# Ozawa's error-disturbance relation

**Result.** A measurement of $A$ with rms noise $\varepsilon(A)$ imposes an rms disturbance $\eta(B)$ on $B$. In the state $\psi$ before the measurement,

$$\varepsilon(A)\,\eta(B)+\varepsilon(A)\,\sigma(B)+\sigma(A)\,\eta(B)\;\ge\;\tfrac12\,\bigl|\langle\psi|[A,B]|\psi\rangle\bigr| .$$

If the mean noise and the mean disturbance do not depend on $\psi$, the two terms with $\sigma$ drop out.

## 1. Premises and conventions

- $[X,Y]=XY-YX$ and $\{X,Y\}=XY+YX$. Inner products are linear in the second entry.
- The system has a complex Hilbert space $\mathcal H$, and the probe has $\mathcal K$. All observables are bounded and self-adjoint, so products and commutators are defined on every vector.
- Before the measurement the joint state is the product $|\Psi\rangle=|\psi\rangle\otimes|\xi\rangle$, with unit vectors $\psi$ and $\xi$. The probe state $\xi$ is fixed, and $\psi$ is arbitrary.
- A unitary $U$ on $\mathcal H\otimes\mathcal K$ couples system and probe. Afterwards the meter observable $M$ of the probe is read, and its value is taken as the outcome for $A$.
- $\langle X\rangle=\langle\Psi|X|\Psi\rangle$, and $\sigma(X)^2=\langle X^2\rangle-\langle X\rangle^2$.

In the Heisenberg picture the state $\Psi$ stays fixed. The observables before and after the coupling are

$$A_{\rm in}=A\otimes 1,\qquad B_{\rm in}=B\otimes 1,\qquad M_{\rm out}=U^\dagger(1\otimes M)U,\qquad B_{\rm out}=U^\dagger(B\otimes 1)U .$$

The noise operator compares the meter after the coupling with $A$ before it. The disturbance operator compares $B$ after with $B$ before:

$$N=M_{\rm out}-A_{\rm in},\qquad D=B_{\rm out}-B_{\rm in}.$$

Their root mean squares define noise and disturbance:

$$\varepsilon(A)=\langle N^2\rangle^{1/2},\qquad \eta(B)=\langle D^2\rangle^{1/2}.$$

Since $\langle N^2\rangle=\sigma(N)^2+\langle N\rangle^2$, and likewise for $D$,

$$\sigma(N)\le\varepsilon(A),\qquad \sigma(D)\le\eta(B). \tag{1}$$

## 2. Lemma: Robertson's inequality

For bounded self-adjoint $X,Y$ put $X'=X-\langle X\rangle$ and $Y'=Y-\langle Y\rangle$. Subtracting numbers does not change a commutator, so

$$\langle[X,Y]\rangle=\langle X'\Psi|Y'\Psi\rangle-\langle Y'\Psi|X'\Psi\rangle=2i\,\mathrm{Im}\,\langle X'\Psi|Y'\Psi\rangle .$$

The modulus of an imaginary part is at most the modulus of the number. The Cauchy–Schwarz inequality then gives

$$|\langle[X,Y]\rangle|\le 2\,\|X'\Psi\|\,\|Y'\Psi\|=2\,\sigma(X)\,\sigma(Y). \tag{2}$$

## 3. The commutator identity

**Step 1: the outputs commute.** $M$ acts on the probe and $B$ on the system, hence

$$[M_{\rm out},B_{\rm out}]=U^\dagger\,[1\otimes M,\;B\otimes 1]\,U=0 .$$

**Step 2: insert the definitions.** With $M_{\rm out}=A_{\rm in}+N$ and $B_{\rm out}=B_{\rm in}+D$,

$$0=[A_{\rm in}+N,\;B_{\rm in}+D]=[A_{\rm in},B_{\rm in}]+[A_{\rm in},D]+[N,B_{\rm in}]+[N,D].$$

Therefore

$$[N,D]+[N,B_{\rm in}]+[A_{\rm in},D]=-[A_{\rm in},B_{\rm in}]. \tag{3}$$

This is an operator identity. It uses no property of $\psi$, $\xi$ or $U$ beyond unitarity of $U$.

## 4. The inequality

**Step 3: expectation and triangle inequality.** In the product state, $\langle[A_{\rm in},B_{\rm in}]\rangle=\langle\psi|[A,B]|\psi\rangle$. From (3),

$$|\langle\psi|[A,B]|\psi\rangle|\le|\langle[N,D]\rangle|+|\langle[N,B_{\rm in}]\rangle|+|\langle[A_{\rm in},D]\rangle| .\tag{4}$$

**Step 4: bound each term.** Apply (2), then (1):

$$\begin{aligned}
|\langle[N,D]\rangle|&\le 2\sigma(N)\sigma(D)\le 2\,\varepsilon(A)\,\eta(B),\\
|\langle[N,B_{\rm in}]\rangle|&\le 2\sigma(N)\sigma(B_{\rm in})\le 2\,\varepsilon(A)\,\sigma(B),\\
|\langle[A_{\rm in},D]\rangle|&\le 2\sigma(A_{\rm in})\sigma(D)\le 2\,\sigma(A)\,\eta(B).
\end{aligned}$$

Here $\sigma(A_{\rm in})$ in $\Psi$ equals $\sigma(A)$ in $\psi$, because $\Psi$ is a product and $\xi$ is normalised. The same holds for $B$.

**Step 5: add and divide by 2.**

$$\boxed{\;\varepsilon(A)\eta(B)+\varepsilon(A)\sigma(B)+\sigma(A)\eta(B)\ge C,\qquad C=\tfrac12|\langle\psi|[A,B]|\psi\rangle|\;}\tag{5}$$

Two limits follow at once:

- Noiseless measurement, $\varepsilon(A)=0$: $\sigma(A)\,\eta(B)\ge C$.
- No disturbance, $\eta(B)=0$: $\varepsilon(A)\,\sigma(B)\ge C$.

In both limits the product $\varepsilon\eta$ vanishes. If $C>0$, the inequality $\varepsilon\eta\ge C$ is then violated, while (5) holds. So $\varepsilon\eta\ge C$ needs a further premise.

## 5. When the product form holds

Define the mean noise operator $n$ and the mean disturbance operator $d$ on $\mathcal H$ by averaging over the probe state:

$$n=\langle\xi|N|\xi\rangle,\qquad d=\langle\xi|D|\xi\rangle,$$

so that $\langle N\rangle=\langle\psi|n|\psi\rangle$ and $\langle D\rangle=\langle\psi|d|\psi\rangle$.

**Further premise.** With $\xi$, $U$ and $M$ fixed, $\langle N\rangle=\nu$ and $\langle D\rangle=\delta$ for every unit vector $\psi$.

**Step 1.** Then $\langle\chi|(n-\nu)|\chi\rangle=0$ for every vector $\chi$. On a complex Hilbert space the polarisation identity turns this into $n=\nu 1$. Likewise $d=\delta 1$.

**Step 2.** $A_{\rm in}$ and $B_{\rm in}$ do not act on the probe, so the probe average can be taken first:

$$\langle[N,B_{\rm in}]\rangle=\langle\psi|[n,B]|\psi\rangle=0,\qquad
\langle[A_{\rm in},D]\rangle=\langle\psi|[A,d]|\psi\rangle=0 .$$

**Step 3.** In (4) the first term remains, and

$$\varepsilon(A)\,\eta(B)\ge\tfrac12|\langle\psi|[A,B]|\psi\rangle| . \tag{6}$$

The premise concerns the *means* of $N$ and $D$ for all $\psi$. State-independent *rms* values do not suffice, as section 7 shows.

**Spin-1/2 with $A=\sigma_x$, $B=\sigma_y$.** Here the premise cannot be met:

1. Suppose $d=\delta1$. Then $\langle\xi|B_{\rm out}|\xi\rangle=B+\delta$.
2. Since $B^2=1$, also $B_{\rm out}^2=1$. Expanding $D^2$ gives
$$\eta(B)^2=2-\langle\psi|\{B+\delta,B\}|\psi\rangle=-2\delta\,\langle\psi|B|\psi\rangle .$$
3. The left side is non-negative for both eigenstates of $B$, whose eigenvalues are $\pm1$. Hence $\delta=0$, and $\eta(B)=0$ for every $\psi$.
4. If also $n=\nu1$, then (6) would give $\langle\psi|[\sigma_x,\sigma_y]|\psi\rangle=0$ for every $\psi$. This contradicts $[\sigma_x,\sigma_y]=2i\sigma_z$.

For this pair no measurement of the type in section 1 has both means state independent.

## 6. Noise and disturbance from mean values

$N$ contains observables at two times. Its mean square can still be written with ordinary means of outcomes. Let

$$m_1=\langle\xi|M_{\rm out}|\xi\rangle,\qquad m_2=\langle\xi|M_{\rm out}^2|\xi\rangle .$$

Expanding $N^2$ and averaging over the probe gives

$$\varepsilon(A)^2=\langle\psi|\,m_2+A^2-\{m_1,A\}\,|\psi\rangle .$$

The anticommutator follows from multiplying out $(A+1)m_1(A+1)$:

$$\{m_1,A\}=(A+1)\,m_1\,(A+1)-A\,m_1A-m_1 .$$

Each term on the right has the form $X m_1X$ with $X=A+1$, $A$ or $1$. Its expectation is the mean outcome for the input vector $X\psi$, times $\|X\psi\|^2$. For $X\psi=0$ the term is zero.

Take $A=\sigma_x$, $B=\sigma_y$, $M^2=1$, and $\psi=|{+z}\rangle$, the eigenvector of $\sigma_z$ with eigenvalue $+1$. Then

- $\sigma_x|{+z}\rangle=|{-z}\rangle$, and $(\sigma_x+1)|{+z}\rangle=\sqrt2\,|{+x}\rangle$;
- $\sigma_y|{+z}\rangle=i|{-z}\rangle$, and $(\sigma_y+1)|{+z}\rangle=\sqrt2\,|{+y}\rangle$.

Write $\overline M_{s}$ for the mean outcome with input $|s\rangle$, and $\overline B_s$ for the mean of $B$ after the measurement. With $m_2=A^2=1$,

$$\varepsilon^2=2+\overline M_{+z}+\overline M_{-z}-2\overline M_{+x},\qquad
\eta^2=2+\overline B_{+z}+\overline B_{-z}-2\overline B_{+y}. \tag{7}$$

The second formula follows from the first by replacing $M_{\rm out}$ with $B_{\rm out}$ and $A$ with $B$.

## 7. Projective spin measurement detuned by an angle

**Task.** Measure $A=\sigma_x$ on a spin-1/2 in the state $|{+z}\rangle$ and find the disturbance of $B=\sigma_y$. The analyser axis is turned by $\varphi$ from $x$ towards $y$, with $0\le\varphi\le\pi/2$. The apparatus therefore projects onto the eigenstates of

$$\sigma_\varphi=\cos\varphi\,\sigma_x+\sin\varphi\,\sigma_y,\qquad P_\pm=\tfrac12(1\pm\sigma_\varphi).$$

**Probe model.** The probe is a two-level system with Pauli operators $\tau_x,\tau_y,\tau_z$. Take $\tau_z|\xi\rangle=|\xi\rangle$, $M=\tau_z$ and

$$U=P_+\otimes1+P_-\otimes\tau_x .$$

If the spin is in the range of $P_-$, the probe flips and the meter reads $-1$. In the range of $P_+$ it reads $+1$. This realises the projective measurement of $\sigma_\varphi$.

**Noise.** Since $\tau_x\tau_z\tau_x=-\tau_z$,

$$M_{\rm out}=P_+\otimes\tau_z-P_-\otimes\tau_z=\sigma_\varphi\otimes\tau_z .$$

Hence $N|\Psi\rangle=(\sigma_\varphi-\sigma_x)|\psi\rangle\otimes|\xi\rangle$. With $\{\sigma_\varphi,\sigma_x\}=2\cos\varphi$,

$$\varepsilon^2=\langle\psi|(\sigma_\varphi-\sigma_x)^2|\psi\rangle=2-2\cos\varphi
\quad\Rightarrow\quad \varepsilon=2\sin\frac{\varphi}{2}. \tag{8}$$

**Disturbance.** Split $\sigma_y$ into parts along and across the analyser axis:

$$\sigma_y=\sin\varphi\,\sigma_\varphi+\cos\varphi\,\sigma_\perp,\qquad \sigma_\perp=-\sin\varphi\,\sigma_x+\cos\varphi\,\sigma_y .$$

$\sigma_\varphi$ commutes with $P_\pm$, so $U$ leaves it unchanged. $\sigma_\perp$ anticommutes with $\sigma_\varphi$, so $\sigma_\perp P_\pm=P_\mp\sigma_\perp$, and $U^\dagger(\sigma_\perp\otimes1)U=\sigma_\perp\otimes\tau_x$. Therefore

$$B_{\rm out}=\sin\varphi\,\sigma_\varphi\otimes1+\cos\varphi\,\sigma_\perp\otimes\tau_x,\qquad
D=\cos\varphi\,\sigma_\perp\otimes(\tau_x-1).$$

With $\sigma_\perp^2=1$, $(\tau_x-1)^2=2-2\tau_x$ and $\langle\xi|\tau_x|\xi\rangle=0$,

$$\eta^2=2\cos^2\varphi\quad\Rightarrow\quad\eta=\sqrt2\,\cos\varphi . \tag{9}$$

**Check with (7).** The means in $|{\pm z}\rangle$ vanish. Further, $\overline M_{+x}=\cos\varphi$ and $\overline B_{+y}=\sin^2\varphi$. Inserting them reproduces (8) and (9).

**Both sides of (5).** In $|{+z}\rangle$ the means of $\sigma_x$ and $\sigma_y$ vanish and their squares are 1, so $\sigma(A)=\sigma(B)=1$. Also $C=\tfrac12|2i|=1$. The left side of (5) is

$$L(\varphi)=2\sqrt2\,\sin\frac\varphi2\cos\varphi+2\sin\frac\varphi2+\sqrt2\cos\varphi .$$

With $s=\sin(\varphi/2)$ and $\cos\varphi=1-2s^2$,

$$L=\sqrt2+(2+2\sqrt2)\,s-2\sqrt2\,s^2-4\sqrt2\,s^3,\qquad 0\le s\le 1/\sqrt2 .$$

The second derivative $-4\sqrt2-24\sqrt2\,s$ is negative, so $L$ is concave and its minimum lies at an endpoint. Both endpoints give $\sqrt2$. Hence $L\ge\sqrt2>1$ at every angle of the range.

**The product alone.** $\varepsilon\eta=2\sqrt2\,s(1-2s^2)$ is stationary where $1-6s^2=0$. It vanishes at both ends of the range and is positive between them, so this point is the maximum:

$$\varepsilon\eta\le\frac{4}{3\sqrt3}<1=C .$$

The product form (6) fails at every angle of the range.

The analyser angle $\varphi$ is varied over its full range in the plot of $L$ and $\varepsilon\eta$, with the spin state fixed at $|{+z}\rangle$. The curve of $L$ stays above the bound $C$ throughout, while that of $\varepsilon\eta$ stays below it, even at its maximum.

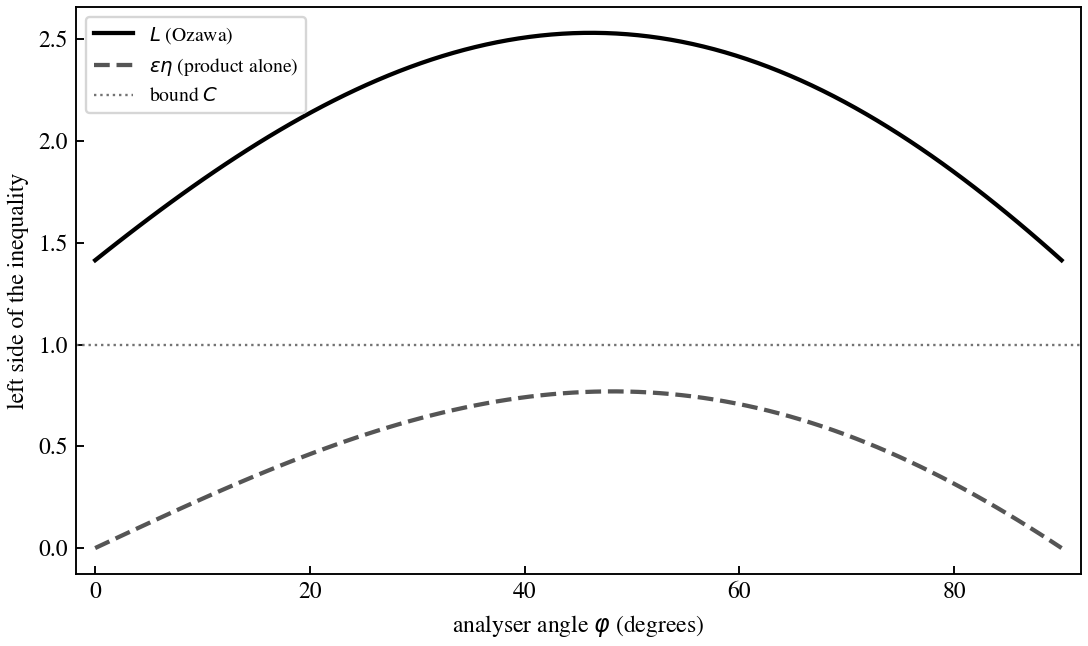

**Which premise is missing.** The mean operators are

$$n=\sigma_\varphi-\sigma_x,\qquad d=-\cos\varphi\,\sigma_\perp .$$

Both are traceless. For $\varphi>0$, $n\neq0$; for $\varphi<\pi/2$, $d\ne0$. A traceless non-zero operator is no multiple of 1, so at each angle at least one mean depends on $\psi$. The rms values (8) and (9), in contrast, are the same for every $\psi$, since the operators averaged over $\psi$ in their derivation are multiples of 1.

**The three commutators.** In $|{+z}\rangle$, with $[\sigma_x,\sigma_\perp]=2i\cos\varphi\,\sigma_z$,

$$\langle[N,B_{\rm in}]\rangle=-2i(1-\cos\varphi),\qquad \langle[A_{\rm in},D]\rangle=-2i\cos^2\varphi .$$

Identity (3) fixes the third:

$$\langle[N,D]\rangle=-2i+2i(1-\cos\varphi)+2i\cos^2\varphi=-2i\cos\varphi\,(1-\cos\varphi).$$

All three have the same phase, so the triangle inequality (4) is an equality here. The gap between $L$ and $C$ arises in step 4 of section 4.

## 8. Numerical illustration: donor electron spin

**Model system.** An electron bound to a donor in a doped semiconductor is modelled as one spin-1/2. The spin components refer to the frame rotating at the resonance frequency, where the spin is at rest between pulses. The readout projects onto $\sigma_z$. To measure along $x$, a $\pi/2$ pulse $V$ turns the $x$ axis into the $z$ axis, the readout acts, and $V^\dagger$ turns the spin back.

**Origin of the detuning.** The carrier phase sets the azimuth of the pulse axis. A delay $\delta t$ of the carrier wave, common to both pulses, shifts this phase by

$$\varphi=2\pi f\,\delta t ,$$

with carrier frequency $f$. Its sign is chosen such that the axis turns towards $+y$. The pulse is then

$$V=\frac{1}{\sqrt2}\bigl[1-i(\sin\varphi\,\sigma_x-\cos\varphi\,\sigma_y)\bigr],\qquad V^\dagger\sigma_zV=\sigma_\varphi .$$

The sequence pulse, projection, inverse pulse acts as $V^\dagger\,\tfrac12(1\pm\sigma_z)\,V=P_\pm$. This is the measurement of section 7.

**Input.** The carrier frequency is assumed to be 20 GHz, and the given delay is 4 ps. The detuning angle is 0.503 rad, or 28.8°.

**Noise and disturbance.** From (8) and (9), $\varepsilon(\sigma_x)=$ 0.497 and $\eta(\sigma_y)=$ 1.24. The means that enter (7) are $\overline M_{+x}=$ 0.876 and $\overline B_{+y}=$ 0.232.

**Term by term.** The middle column is half the modulus of the commutator's expectation. The right column is its bound from step 4 of section 4.

| Commutator | Half modulus | Bound |
|---|---|---|
| $[N,D]$ | 0.108 | $\varepsilon\eta=$ 0.616 |
| $[N,B_{\rm in}]$ | 0.124 | $\varepsilon\,\sigma(B)=$ 0.497 |
| $[A_{\rm in},D]$ | 0.768 | $\sigma(A)\,\eta=$ 1.24 |
| Sum | 1 | $L=$ 2.35 |

The half moduli add up to $C=1$, as (3) and the common phase of the three terms demand. The bounds add up to more than 1, so (5) is satisfied. The product $\varepsilon\eta$ alone is below 1.

**Bound on the disturbance.** Solving (5) for $\eta$ at this noise gives

$$\eta\ge\frac{C-\varepsilon\,\sigma(B)}{\varepsilon+\sigma(A)} ,$$

which is 0.336. The product form would demand $\eta\ge C/\varepsilon$, which is 2.01. The model's disturbance of 1.24 lies between the two: it obeys Ozawa's relation and violates the product form.